\appendix
\section{Gaussian free-induction decay of a germanium hole spin under frozen detuning noise}
\label{app:fid}

\subsection{Model, conventions and result}

A hole is confined in a germanium quantum dot, and its two lowest spin states form the qubit. The gate-set detuning energy $\varepsilon$ tunes the $g$-factor, $g=g(\varepsilon)$. The magnetic field $B$ points along a principal axis of the $g$-tensor, and this axis is taken to stay fixed when $\varepsilon$ changes. With $\sigma_z$ defined along that axis, the Hamiltonian is
\begin{equation}
H=\frac{\hbar\omega(\varepsilon)}{2}\,\sigma_z ,\qquad
\hbar\omega(\varepsilon)=g(\varepsilon)\,\mu_{\mathrm B}B ,
\label{eq:H}
\end{equation}
where $\mu_{\mathrm B}$ is the Bohr magneton, $\omega$ is an angular frequency and $g(\varepsilon)>0$. Spin relaxation and all noise other than detuning noise are left out of the model.

In one run of the experiment the detuning is $\varepsilon_0+\delta$. The deviation $\delta$ is constant during the run and takes a new random value in the next one. Its mean over runs is zero and its variance is $\langle\delta^2\rangle=s^2$, so $s$ is the rms detuning noise, an energy. To first order in the noise,
\begin{equation}
\omega(\varepsilon_0+\delta)=\omega_0+\lambda\delta ,\qquad
\lambda=\left.\frac{d\omega}{d\varepsilon}\right|_{\varepsilon_0}
=\frac{\mu_{\mathrm B}B}{\hbar}\,g'(\varepsilon_0),
\label{eq:lin}
\end{equation}
with $\omega_0=\omega(\varepsilon_0)$ and $\lambda\neq0$.

The spin starts in the state $(|{\uparrow}\rangle+|{\downarrow}\rangle)/\sqrt2$, where $\sigma_z|{\uparrow}\rangle=|{\uparrow}\rangle$. Because $H$ is diagonal in this basis, the populations stay constant, and the off-diagonal element of the density matrix evolves as $\rho_{\uparrow\downarrow}(t)=\tfrac12e^{-i\omega t}$. Removing the known rotation at $\omega_0$ and averaging over runs defines the coherence
\begin{equation}
C(t)=2e^{i\omega_0t}\langle\rho_{\uparrow\downarrow}(t)\rangle
=\left\langle e^{-i\lambda\delta t}\right\rangle ,\qquad C(0)=1 .
\label{eq:C}
\end{equation}
The mean transverse spin follows as $\langle\sigma_x\rangle=\mathrm{Re}\,[C(t)e^{-i\omega_0t}]$, so $|C(t)|$ is the envelope of the free-induction signal.

The result to be derived is
\begin{equation}
C(t)=\exp\!\left[-\left(\frac{t}{T_2^*}\right)^{2}\right],\qquad
T_2^*=\frac{\sqrt2}{s\,|d\omega/d\varepsilon|}
=\frac{\sqrt2\,\hbar}{s\,\mu_{\mathrm B}B\,|g'(\varepsilon_0)|} .
\label{eq:result}
\end{equation}
In this convention $T_2^*$ is the time at which the envelope has fallen to $1/e$. Route A obtains Eq.~\eqref{eq:result} from a continuous Gaussian distribution of $\delta$. Route B obtains it from a large number of discrete charge fluctuators, without a Gaussian distribution as input.

\subsection{Route A: average over a Gaussian distribution}

Let $\delta$ have the probability density
\begin{equation}
p(\delta)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-\delta^2/(2s^2)} .
\label{eq:p}
\end{equation}
The average in Eq.~\eqref{eq:C} is then the integral
\begin{equation}
C(t)=\frac{1}{\sqrt{2\pi}\,s}\int_{-\infty}^{\infty}
\exp\!\left(-\frac{\delta^2}{2s^2}-i\lambda t\,\delta\right)d\delta .
\label{eq:int}
\end{equation}
Completing the square in the exponent gives
\begin{equation}
-\frac{\delta^2}{2s^2}-i\lambda t\,\delta
=-\frac{(\delta+i\lambda s^2t)^2}{2s^2}-\frac{\lambda^2s^2t^2}{2} .
\label{eq:square}
\end{equation}
The last term does not depend on $\delta$ and leaves the integral as a factor. What remains is the integral of $e^{-z^2/(2s^2)}$ along the line $z=\delta+i\lambda s^2t$, parallel to the real axis.

This line can be moved onto the real axis. The function $e^{-z^2/(2s^2)}$ is analytic in the whole plane, so its integral around the rectangle with corners $\pm X$ and $\pm X+i\lambda s^2t$ vanishes by Cauchy's theorem. On the two vertical sides the modulus of the integrand is at most $e^{-X^2/(2s^2)}e^{\lambda^2s^2t^2/2}$, and each side has the length $|\lambda|s^2t$. Their contributions therefore vanish as $X\to\infty$, and the integrals along the two horizontal lines agree:
\begin{equation}
\int_{-\infty}^{\infty}e^{-(\delta+i\lambda s^2t)^2/(2s^2)}\,d\delta
=\int_{-\infty}^{\infty}e^{-\delta^2/(2s^2)}\,d\delta=\sqrt{2\pi}\,s .
\label{eq:shift}
\end{equation}
The prefactor in Eq.~\eqref{eq:int} cancels this value, and
\begin{equation}
C(t)=e^{-\lambda^2s^2t^2/2} .
\label{eq:A}
\end{equation}
Setting the exponent equal to $-(t/T_2^*)^2$ gives $1/T_2^{*2}=\lambda^2s^2/2$, whose positive root is the $T_2^*$ of Eq.~\eqref{eq:result}.

\subsection{Route B: many frozen charge fluctuators}

Let the detuning noise come from $N$ charges near the dot. Charge $k$ sits in one of two positions, labelled $\eta_k=\pm1$, which shift the detuning by $\pm v_k$ with $v_k>0$. The charges are independent, both positions are equally likely, and no charge moves during a run. Then
\begin{equation}
\delta=\sum_{k=1}^{N}v_k\eta_k ,\qquad
\langle\delta\rangle=0 ,\qquad
\langle\delta^2\rangle=\sum_{k=1}^{N}v_k^2=s^2 ,
\label{eq:tls}
\end{equation}
because $\langle\eta_j\eta_k\rangle=0$ for $j\neq k$ and $\eta_k^2=1$.

The phase factor in Eq.~\eqref{eq:C} is a product with one factor per charge. By independence the average factorises, and each factor is the mean of two opposite phases:
\begin{equation}
C_N(t)=\prod_{k=1}^{N}\frac{e^{-i\lambda v_kt}+e^{i\lambda v_kt}}{2}
=\prod_{k=1}^{N}\cos(\lambda v_kt) .
\label{eq:prod}
\end{equation}

The logarithm turns the product into a sum over the function $h(x)=-\ln\cos x$, which needs a bound. Its derivative is $\tan x$, and $\tan x$ satisfies $(\tan x)'=1+\tan^2x$ with $\tan0=0$. Inserting a power series $\tan x=\sum_n c_nx^n$ gives $c_0=0$, $c_1=1$ and, for $n\ge1$,
\begin{equation}
(n+1)\,c_{n+1}=\sum_{j=0}^{n}c_jc_{n-j} .
\label{eq:rec}
\end{equation}
By induction no coefficient $c_n$ is negative. Integration, together with the fact that $h$ is even, yields
\begin{equation}
h(x)=\frac{x^2}{2}+\sum_{m\ge2}a_{m}x^{2m},\qquad a_m\ge0,\qquad |x|<\frac{\pi}{2} .
\label{eq:h}
\end{equation}
Hence $[h(x)-x^2/2]/x^4$ is non-negative and does not decrease as $|x|$ grows. For $0<|x|\le1$ it is at most its value at $x=1$, which is 0.116 and lies below $1/8$. This proves
\begin{equation}
0\le h(x)-\frac{x^2}{2}\le\frac{x^4}{8}\qquad(|x|\le1).
\label{eq:bound}
\end{equation}

Let $v_{\max}$ be the largest of the $v_k$, and let $|\lambda|v_{\max}t\le1$. Setting $x=\lambda v_kt$ in Eq.~\eqref{eq:bound} and summing over $k$ gives
\begin{equation}
0\le-\ln C_N(t)-\frac{\lambda^2s^2t^2}{2}
\le\frac{(\lambda t)^4}{8}\sum_{k=1}^{N}v_k^4
\le\frac{(\lambda t)^4}{8}\,s^2v_{\max}^2 .
\label{eq:sandwich}
\end{equation}
Now let the number of charges grow while $s$ stays fixed and $v_{\max}\to0$. At any fixed $t$ the condition $|\lambda|v_{\max}t\le1$ is eventually met, and the right-hand side of Eq.~\eqref{eq:sandwich} tends to zero. Therefore
\begin{equation}
\lim_{v_{\max}\to0}C_N(t)=e^{-\lambda^2s^2t^2/2} ,
\label{eq:B}
\end{equation}
which is Eq.~\eqref{eq:result} with the same $T_2^*$.

The bound also measures the distance from the limit. At $t=T_2^*$ one has $(\lambda t)^4=4/s^4$. For $N$ equal fluctuators, $v_k=s/\sqrt N$ and $\sum_kv_k^4=s^4/N$, so $-\ln C_N(T_2^*)$ exceeds 1 by at most $1/(2N)$ when $N\ge2$.

\subsection{The hole spin in a field of 0.5 T}

The model spin has an assumed $g$-factor $g(\varepsilon_0)=$ 0.3 and an assumed slope $g'(\varepsilon_0)=$ 0.01 meV$^{-1}$. The assumed rms detuning noise is $s=$ 0.005 meV. At $B=$ 0.5 T the qubit frequency $\omega_0/2\pi$ is 2.10 GHz, and its sensitivity to detuning is $\lambda=$ 0.440 rad\,ns$^{-1}$\,meV$^{-1}$. The frozen noise spreads the qubit frequency by an rms value $s|\lambda|/2\pi$ of 350 kHz, and Eq.~\eqref{eq:result} gives
\begin{center}
$T_2^*=$ 643 ns.
\end{center}
The value $g(\varepsilon_0)$ sets the precession frequency but does not enter $T_2^*$. At fixed $s$ and $g'$, $T_2^*$ is inversely proportional to $B$, so halving the field doubles it.

Table~\ref{tab:decay} compares the Gaussian with Eq.~\eqref{eq:prod} for an assumed number $N=$ 50 of equal fluctuators with the same $s$. The finite product lies below the Gaussian in each row, as the lower bound in Eq.~\eqref{eq:sandwich} requires.

\begin{table}[h]
\centering
\caption{Coherence of the model hole spin from the Gaussian law and from $N=$ 50 equal frozen fluctuators.}
\label{tab:decay}
\begin{tabular}{cccc}
\hline
$t/T_2^*$ & $t$ (ns) & $e^{-(t/T_2^*)^2}$ & $C_N(t)$\\
\hline
$1/2$ & 322 & 0.7788 & 0.7785\\
$1$ & 643 & 0.3679 & 0.3654\\
$3/2$ & 965 & 0.1054 & 0.1018\\
$2$ & 1290 & 0.01832 & 0.01638\\
\hline
\end{tabular}
\end{table}

\subsection{What each route assumes}

\paragraph{Route A.} The distribution of $\delta$ is Gaussian with zero mean. Nothing is said about the origin of the noise, and with the linear relation~\eqref{eq:lin} the decay law then holds at every $t\ge0$.

\paragraph{Route B.} The noise is a sum of independent two-position charges with equal occupation of both positions. The Gaussian decay emerges when no single charge carries a finite share of the variance, $v_{\max}/s\to0$. This premise cannot be dropped: for $N=1$, Eq.~\eqref{eq:prod} gives $C_1(t)=\cos(\lambda st)$, whose modulus returns to 1 at $t=\pi/(|\lambda|s)$. The rms value $s$ alone therefore does not fix the decay law.

The time $t$, in units of $T_2^*$, is the variable against which the figure shows the coherence $C_N(t)$ of Eq.~\eqref{eq:prod} for $N=1$, 2 and 8 equal fluctuators, together with the Gaussian law, all at the same fixed $s$ and $\lambda$. For $N=1$ the coherence swings between 1 and $-1$, and for $N=2$ it falls to zero and returns to 1. For $N=8$ it stays close to the Gaussian over the whole range shown.

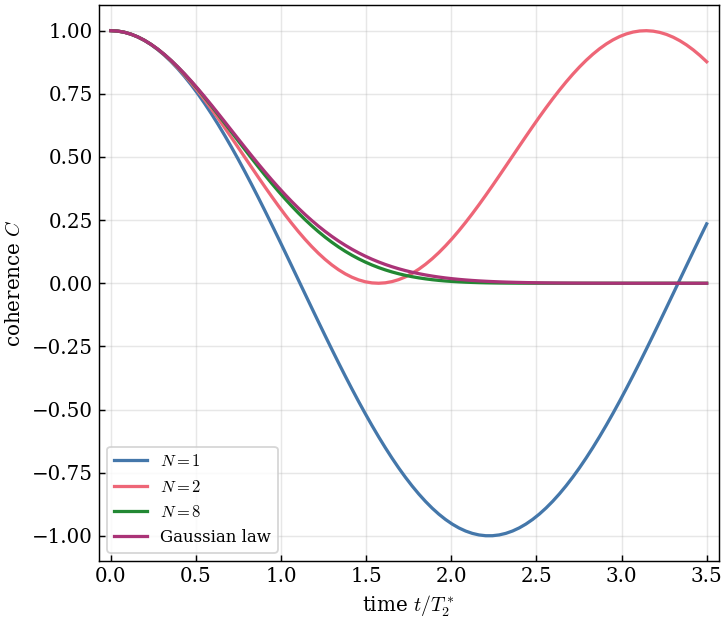

\paragraph{Shared premise: frozen noise.} Both routes use the phase $\lambda\delta t$, which requires a constant $\delta$ during each run. Within route A this premise can be relaxed. Let $\delta(t)$ be a stationary Gaussian process with correlation function $s^2e^{-|t_1-t_2|/\tau_c}$. The phase $\phi=\lambda\int_0^t\delta(t_1)\,dt_1$ is then Gaussian with variance
\begin{equation}
\langle\phi^2\rangle=2\lambda^2s^2\left[\tau_ct-\tau_c^2\left(1-e^{-t/\tau_c}\right)\right]
=\lambda^2s^2t^2\left[1-\frac{t}{3\tau_c}+O\!\left(\frac{t^2}{\tau_c^2}\right)\right],
\label{eq:ou}
\end{equation}
and $C(t)=e^{-\langle\phi^2\rangle/2}$. The frozen result is the limit $\tau_c\to\infty$ at fixed $t$. To leading order, a finite correlation time lowers the decay exponent by the fraction $t/(3\tau_c)$.

\paragraph{Shared premise: first order in the noise.} Both routes use the linear relation~\eqref{eq:lin}. Adding the term $\tfrac12\omega''\delta^2$, with $\omega''=d^2\omega/d\varepsilon^2$ at $\varepsilon_0$, keeps the integral of route A Gaussian, now with a complex width:
\begin{equation}
C(t)=\frac{1}{\sqrt{1+iq}}\,
\exp\!\left[-\frac{\lambda^2s^2t^2}{2(1+iq)}\right],\qquad q=\omega''s^2t ,
\label{eq:quad}
\end{equation}
where the root has a positive real part. Equation~\eqref{eq:A} is recovered for $q\to0$. At $t=T_2^*$ the parameter is $q_*=\sqrt2\,s\,\omega''/|\lambda|=\sqrt2\,s\,g''/|g'|$, from which the field has cancelled. Expanding Eq.~\eqref{eq:quad} at this time gives
\begin{equation}
\ln|C(T_2^*)|=-1+\tfrac34q_*^2+O(q_*^4),\qquad
\arg C(T_2^*)=\tfrac12q_*+O(q_*^3).
\label{eq:exp}
\end{equation}
Curvature thus changes the envelope in second order and the phase in first order of $q_*$. For an assumed curvature $g''(\varepsilon_0)=$ 0.02 meV$^{-2}$ the model has $q_*=$ 0.0141. By Eq.~\eqref{eq:quad} the phase at $T_2^*$ is then 0.00707 rad, and the envelope is raised by the fraction 1.50 × 10⁻⁴.

At a detuning where $g'=0$ and $g''\neq0$, the linear term vanishes and Eq.~\eqref{eq:quad} reduces to $|C(t)|=(1+q^2)^{-1/4}$. The quadratic model then decays as $t^{-1/2}$ at long times, so the Gaussian law rests on $g'(\varepsilon_0)\neq0$ as well as on frozen noise.